TWO TRAPS, TWO ROUTES: PREDICTING BRIDGE-MEDIATED COUPLING IN A GATE OXIDE

An electron sits in one trap of a gate oxide, the donor D, and can move to an identical trap, the acceptor A. The two trap orbitals interact directly and also through bridge orbitals of the oxide between them. This guide derives the combined coupling and then changes the bridge in five ways. At each "Predict" line, stop and write down the sign and rough size of the effect before reading on.

1. THE TOOL

Take a one-electron model with real, normalised orbitals. H holds the energy matrix elements, S the overlaps, and the levels E satisfy (H − E S) c = 0. Let P stand for the pair D, A and B for the bridge orbitals. The bridge rows read

(H_BP − E S_BP) c_P + (H_BB − E S_BB) c_B = 0.

If E is not a level of the isolated bridge, they can be solved for the bridge amplitudes:

c_B = G(E) (H_BP − E S_BP) c_P, with G(E) = (E S_BB − H_BB)⁻¹.

Put this into the rows of D and A. The bridge amplitudes disappear, and the element that links D to A becomes

H_eff(E) = H_DA − E S_DA + Σ_ij (H_Di − E S_Di) G_ij(E) (H_jA − E S_jA).

This is the Löwdin partitioning formula. The first two terms are the direct coupling, and the sum is the through-bond coupling. The same elimination adds a self-energy to each site energy:

R_D(E) = Σ_ij (H_Di − E S_Di) G_ij(E) (H_jD − E S_jD),

and likewise R_A(E).

From coupling to splitting. Let D and A be orthogonal to each other, with bare energies ε_D and ε_A. The levels then obey

(E − ε_D − R_D)(E − ε_A − R_A) = H_eff².

Take R_D and R_A as linear in E, and H_eff as constant, over the energy range of the splitting. Each bracket becomes (1 − R′)(E − E_site), where R′ = dR/dE and E_site is the shifted site energy. Hence

(E − E_D)(E − E_A) = g², with g = |H_eff| / √((1 − R_D′)(1 − R_A′)).

The two roots lie √((E_D − E_A)² + 4g²) apart. The distance is smallest at resonance, E_D = E_A = E₀, where it equals 2g. So g is half the minimum splitting, with H_eff and R′ taken at E₀.

May the slope of H_eff be dropped while the slope of R is kept? Test this for identical sites, where p = 1 − R′ and q = dH_eff/dE. The combinations D + A and D − A have E = ε + R(E) ± H_eff(E). Linearising both R and H_eff about E₀ gives shifts ±H_eff/(p ∓ q), so for |q| < p half their distance is |H_eff| p/(p² − q²). The slope q enters squared, while R′ enters p to first order. The formula for g therefore requires q² to be small compared with p².

2. THE STARTING POINT

The model has two bridge orbitals side by side. Each touches both traps, so there are two equivalent routes. All orbitals are orthogonal for now. The assumed parameters are:

direct coupling w = −0.05 eV
trap–bridge coupling t = −0.5 eV, the same for all four contacts
bridge levels a distance Δ = 4.0 eV below E₀

The two bridge orbitals do not couple to each other. In every comparison E₀ stays fixed, and the bare trap energy is set to ε = E₀ − R(E₀). A change in the bridge then acts on the coupling at a constant tunnelling energy.

With E₀ − E_bridge = Δ, each route contributes t·(1/Δ)·t. Thus

H_eff = w + 2t²/Δ, and 1 − R′ = 1 + 2t²/Δ².

The through-bond part is 125 meV, and its sign is opposite to that of w. The sum is H_eff = 75.0 meV. Dividing by 1 − R′ = 1.031 gives g = 72.7 meV. Diagonalising the full four-orbital matrix gives 72.8 meV for half the splitting.

Here q equals R′, and dropping q changes g by the fraction q²/(p² − q²) = 9.2 × 10⁻⁴.

A positive H_eff places the in-phase combination D + A above D − A. Reversing the sign of orbital A would reverse both w and the through-bond term, so their relative sign is independent of that choice. Below, the orbital signs stay fixed.

3. FIRST CHANGE: BRING THE BRIDGE LEVELS CLOSER

Reduce the gap Δ from 4.0 eV to an assumed 3.0 eV. Leave w and t alone.

Predict: does |H_eff| rise or fall? Does it change by the same factor as 1/Δ, by less, or by more?

Reasoning. A smaller energy denominator strengthens the through-bond part. The direct part opposes it and does not change. The whole gain therefore goes to a sum that was smaller than its through-bond part. For a small change,

δH_eff/H_eff = −(B/H_eff) δΔ/Δ, with B = 2t²/Δ.

Since w is negative and H_eff positive, B/H_eff exceeds 1; at the start it is 1.67. The response is amplified.

Calculation. 1/Δ grows by a factor 1.33, while H_eff grows by a factor 1.56, to 117 meV. The denominator 1 − R′ also grows, to 1.056, and takes back part of the gain. The result is g = 111 meV, against 111 meV from diagonalisation.

Now turn the knob the other way.

Predict: can deepening the bridge levels remove the coupling altogether?

Yes. The through-bond part shrinks until it just cancels w, at Δ = 2t²/|w| = 10.0 eV. Beyond that gap the direct part dominates and H_eff is negative.

The total coupling is compared here with its through-bond and direct parts as the gap Δ varies, for two routes with t = −0.5 eV and w = −0.05 eV held fixed. The total lies below the through-bond part by the same amount |w| at every gap. It therefore passes through zero at Δ = 10.0 eV, while the through-bond part stays positive.

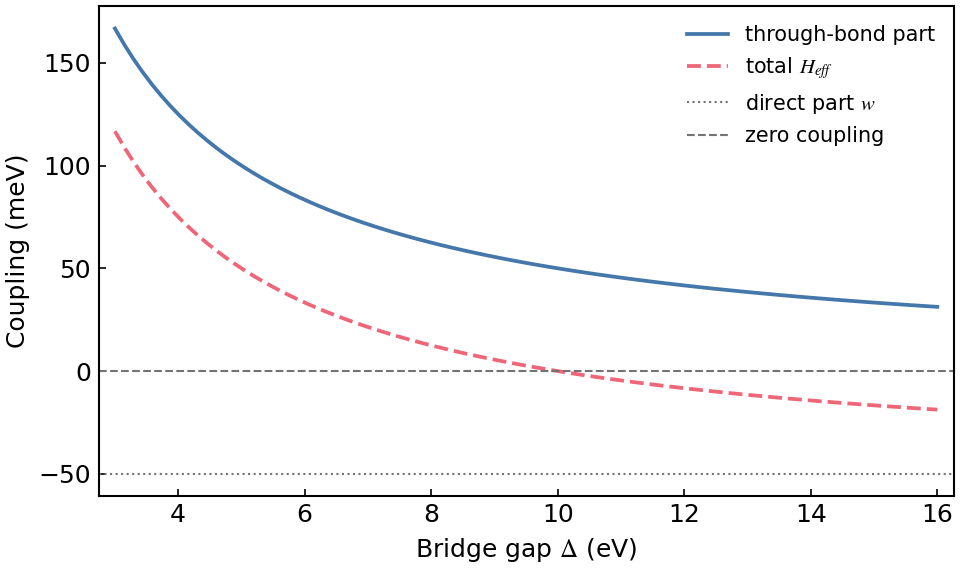

4. SECOND CHANGE: REMOVE ONE ROUTE

Return to the starting point and take away one of the two bridge orbitals.

Predict: is the coupling halved?

Reasoning. The through-bond part is halved, because the sum over the bridge has lost one of two equal terms. The direct part remains whole. The coupling is now t²/Δ − |w|, a difference of two similar numbers, so it must fall below half its old value. Its sign would reverse if |w| exceeded t²/Δ.

Calculation. One route supplies 62.5 meV, still more than |w|. The sign survives, and H_eff = 12.5 meV. With 1 − R′ = 1 + t²/Δ², half the splitting is g = 12.3 meV, a fraction 0.169 of the starting value. Diagonalisation gives 12.3 meV.

The lesson is to add signed amplitudes first and take the magnitude afterwards. Counting routes does not give the coupling when a direct term interferes with them.

5. THIRD CHANGE: PUT THE BRIDGE ABOVE THE TRAPS

Restore both routes. Move their levels from Δ below E₀ to the same distance Δ above it.

Predict: the distance in energy is the same. Is the coupling the same?

Reasoning. G contains E₀ − E_bridge, which has changed sign. The numerator t² has not. The through-bond part is reversed and now has the sign of w. What was a difference becomes a sum:

H_eff = w − 2t²/Δ.

The correction R′ contains the square of the denominator, so 1 − R′ stays as it was. The ratio of the new g to the old one is therefore the ratio of the two |H_eff|.

Calculation. H_eff = −175 meV and g = 170 meV, larger than at the start by a factor 2.33. Diagonalisation gives 170 meV. The order of the two trap levels has reversed as well: D + A is now the lower one.

6. FOURTH CHANGE: LENGTHEN EACH ROUTE

Put the bridge levels back below the traps. Now let each route consist of two orbitals in a row, D–1–2–A, each at Δ below E₀. The ends couple to the traps by t. Neighbours within a route couple by an assumed v = −1.0 eV. The direct coupling w is held fixed.

Predict: a longer route weakens the through-bond part. Does the total coupling fall?

Reasoning. For one route the matrix to invert has Δ on the diagonal and −v off it. Its inverse has the end-to-end element

G₁₂ = v/(Δ² − v²).

Compared with 1/Δ, this is multiplied by vΔ/(Δ² − v²). That factor is negative because v is negative and |v| < Δ. So the through-bond part changes in two ways: it shrinks, and it changes sign. It now supports w.

The new magnitude is |w| + C, with C = 2t²|v|/(Δ² − v²). The old one was B − |w|. The new one is larger if 2|w| > B − C. Here the left side is 100 meV and the right side 91.7 meV, so |H_eff| rises.

Calculation. The through-bond part is −33.3 meV, and H_eff = −83.3 meV. The self-energy now uses G₁₁ = Δ/(Δ² − v²), and its slope gives

1 − R′ = 1 + 2t²(Δ² + v²)/(Δ² − v²)² = 1.038.

Half the splitting is g = 80.3 meV, a factor 1.10 times the starting value. The six-orbital matrix gives 80.4 meV. The weaker through-bond part has produced a larger total, because interference with the direct path has turned from opposing to supporting.

7. FIFTH CHANGE: LET TRAPS AND BRIDGE OVERLAP

Return to two single-orbital routes below the traps. Give each trap–bridge contact an assumed overlap s = 0.02, and keep the trap–bridge elements of H at t. D and A remain orthogonal, as do the two bridge orbitals.

One piece of information is still missing. Adding a constant k to the energy zero changes E to E + k and H to H + kS. The difference H − E S does not change, but H_Di alone does when S_Di is not zero. "H_Di is kept at t" therefore has a meaning once the energy zero is named. Take an assumed zero for which E₀ = −5.0 eV, and place the bridge levels Δ below that.

Predict: does positive overlap strengthen or weaken the coupling here?

Reasoning. The working element is t − E₀s. The first term is negative. Since E₀ is negative and s positive, −E₀s is positive. The two partly cancel, so the through-bond part falls as the square of a smaller number. The opposing w remains, so the total falls by a larger fraction than the through-bond part.

Calculation. The working element is t − E₀s = −0.400 eV. The through-bond part drops to 80.0 meV, a fraction 0.640 of its starting value. The total drops to H_eff = 30.0 meV, a fraction 0.400.

The splitting formula still applies with S_DA = 0, provided R′ includes the energy dependence of the numerator:

1 − R′ = 1 + 4s(t − E₀s)/Δ + 2(t − E₀s)²/Δ² = 1.012.

Hence g = 29.6 meV. Solving the full problem with its overlap matrix gives 29.7 meV.

Check your understanding: suppose the zero had been placed at E₀ itself, with H_Di again kept at t. Then E₀s = 0, and H_eff would not respond to s at all. That is a different physical change, because a different Hamiltonian element has been held fixed.

8. FROM COUPLING TO BARRIER

Now let the electron transfer along a collective coordinate x of the surrounding lattice. Use two equal parabolas, λx² for the electron on D and λ(1 − x)² for the electron on A, with an assumed reorganisation energy λ = 1.0 eV. Let g be independent of x.

Predict: which of the five changes gives the lowest barrier on the lower adiabatic curve?

Reasoning. With y = x − 1/2, the lower curve is

U(y) = λ(y² + 1/4) − √(λ²y² + g²).

For g < λ/2 it has a top at y = 0, of height λ/4 − g, and two minima at y² = 1/4 − g²/λ², of height −g²/λ. The barrier is the difference,

(λ − 2g)²/(4λ).

Its slope with respect to g is −(1 − 2g/λ), which is negative. A larger splitting gives a lower barrier, whatever the sign of H_eff. The third change has the largest g, so it has the lowest barrier.

Calculation, with all energies in meV:

Case | H_eff | g | barrier
Start | 75.0 | 72.7 | 183
Bridge closer | 117 | 111 | 152
One route | 12.5 | 12.3 | 238
Bridge above | −175 | 170 | 109
Longer routes | −83.3 | 80.3 | 176
With overlap | 30.0 | 29.6 | 221

For any further change to this model, ask in order: what happens to the sign of the through-bond part, what happens to its size, and does it then support or oppose w? The slope R′ comes last, when the coupling is turned into a splitting.